An alloy $A_xB_{1-x}C_yD_{1-y}$ has an exchange energy $\Delta$ per cation-anion pair; negative $\Delta$ favours $AC$ and $BD$ bonds. If exchange were the only interaction, how strongly would the mixed state resist separating into regions richer and poorer in $A$ and $C$ together? Random mixing gives a one-line answer for the free-energy curvature, relative to its value at $\Delta=0$:

$$c=1-\frac{|\Delta|}{kT}\,x(1-x)\qquad (x=y).$$

The tree model keeps four neighbours per atom and lets them correlate, but omits closed loops of bonds. Let $R$ be the random-mixing curvature divided by the tree curvature. Neither model includes strain or mixing energies within a single sublattice.

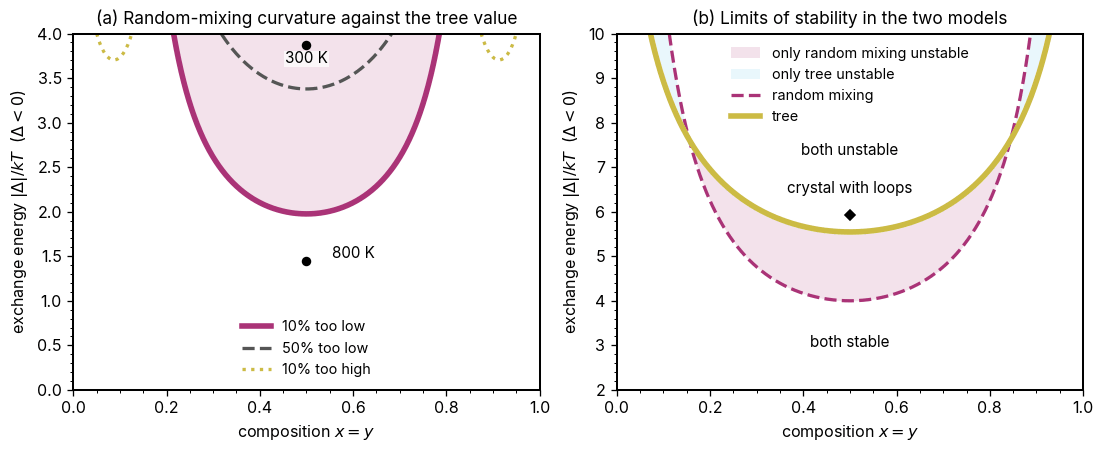

**Task**

1. In panel (a), draw a horizontal line through the upper black dot. On it, mark P at $x=0.50$, Q at $0.09$, S at $0.25$ and T at $0.18$. Order them from highest $R$ to lowest.
2. The contour of exact agreement has been left out. Between which two drawn lines does it reach the top edge on the left half of (a)? Through which landmark in (b) must it continue?
3. Up to what $|\Delta|/kT$ is the one-line formula within 10% of the tree at every composition?

**Reasoning**

1. **Q, T, S, P.** Q sits inside a dotted pocket, T in the white corridor, S between the solid and dashed curves, and P above the dashed one. The error changes sign because correlations act in two ways. In a dilute alloy, the few $A$ and $C$ atoms attract each other with a Boltzmann factor, which grows faster than the linear term in $c$, so random mixing overstates stability. Near the centre, the mixed alloy already holds many favourable bonds and gains less by separating, so random mixing understates it.

2. **Between the inner branch of the dotted pocket and the solid curve.** $R$ falls from 1.1 to 0.9 across that corridor, so it must pass through 1. In (b), each curve marks zero curvature in its own model. Where they cross, both curvatures vanish and are therefore equal: the missing contour runs through the left-hand crossing. Read its composition there. The agreement comes from two opposing effects cancelling, even though the coupling is strong.

3. **About 2**, set by the bottom of the solid bowl; the dotted pockets begin much higher. The dots mark $|\Delta|=0.10$ eV at two temperatures. Scaling from the 800 K dot at about 1.45, the limit falls at $800\times1.45/2.0=580$ K. Above that temperature, the simple formula can replace the tree in calculating what an exchange energy of this size does to the curvature.

That range covers the effect of exchange on a well-mixed alloy, not the onset of separation. At the centre of (b), the diamond marks the onset for the crystal with its loops: the tree minimum lies slightly below it, while random mixing puts the onset about a third too low.